A neutron scatters only from the part of a magnetic moment perpendicular to the wavevector $Q$. In an antiferromagnet of the MnO type, with ferromagnetic (111) sheets alternating in direction, this makes some powder lines far more sensitive to the spin direction than others. The intensities below are calculated for an untextured powder at a wavelength of 1.5 Å, with a Hartree–Fock form factor for the free Mn²⁺ ion and without thermal vibration or absorption.

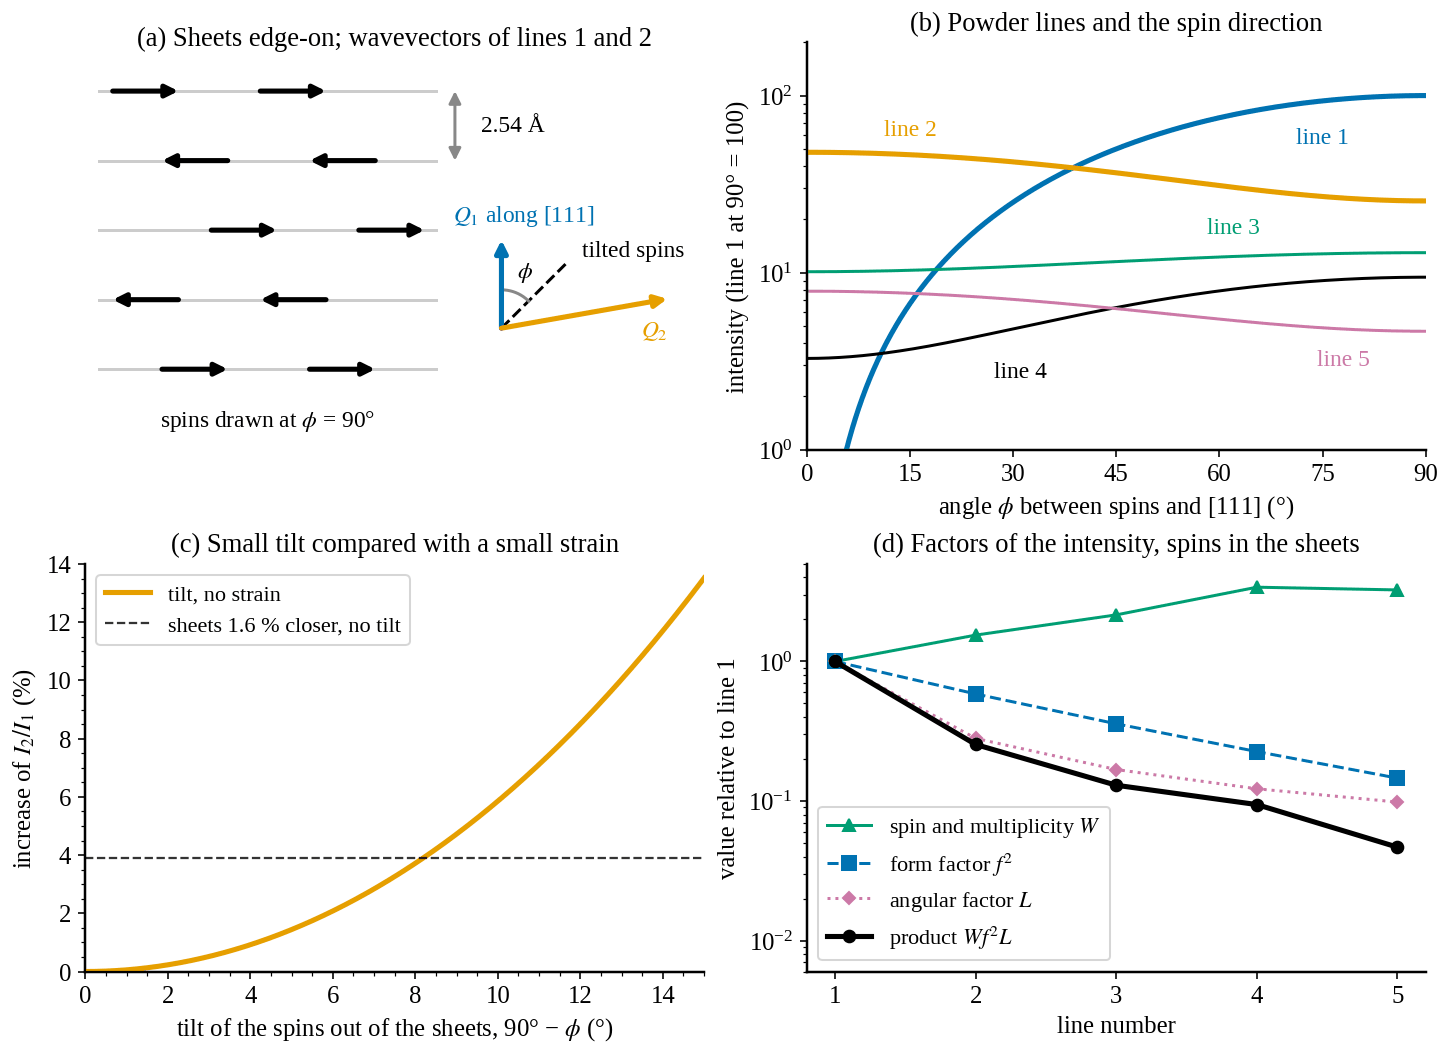

Start with the two coloured arrows in (a). $Q_1$ is normal to the sheets, so line 1 varies as $\sin^2\phi$: full strength for spins in the sheets, zero for spins along [111]. $Q_2$ lies about 80° from that normal. Averaged over equivalent in-plane directions, its spin factor is $17/33$ at $\phi=90°$ and $32/33$ at $\phi=0$, so line 2 changes by less than a factor of two. Hence the blue curve in (b) plunges through the orange one, and the order of these two lines tells on which side of their crossing $\phi$ lies.

Spin direction is not the only large effect. In (d), with spins in the sheets, the product at line 2 almost coincides with the angular factor $L$, which describes how a powder spreads its scattering over angle. The other two factors nearly cancel there: $1.55\times0.59\approx0.9$. By line 5 the form factor has won, and the product falls clearly below $L$.

Near 90° the sensitivity fades. For a small tilt $\delta$ out of the sheets, the spin factors give

$$\frac{\Delta(I_2/I_1)}{I_2/I_1}=\frac{32}{17}\tan^2\delta .$$

A 2° tilt therefore changes the ratio by only 0.2 %. Bringing the sheets 1.6 % closer lengthens $Q_1$ but hardly $Q_2$, which weakens line 1 and produces the dashed level in (c). Where the curve meets that level, tilt and strain have equal effects on this ratio. At smaller tilts, treating such a strained crystal as cubic causes a larger error than ignoring the tilt.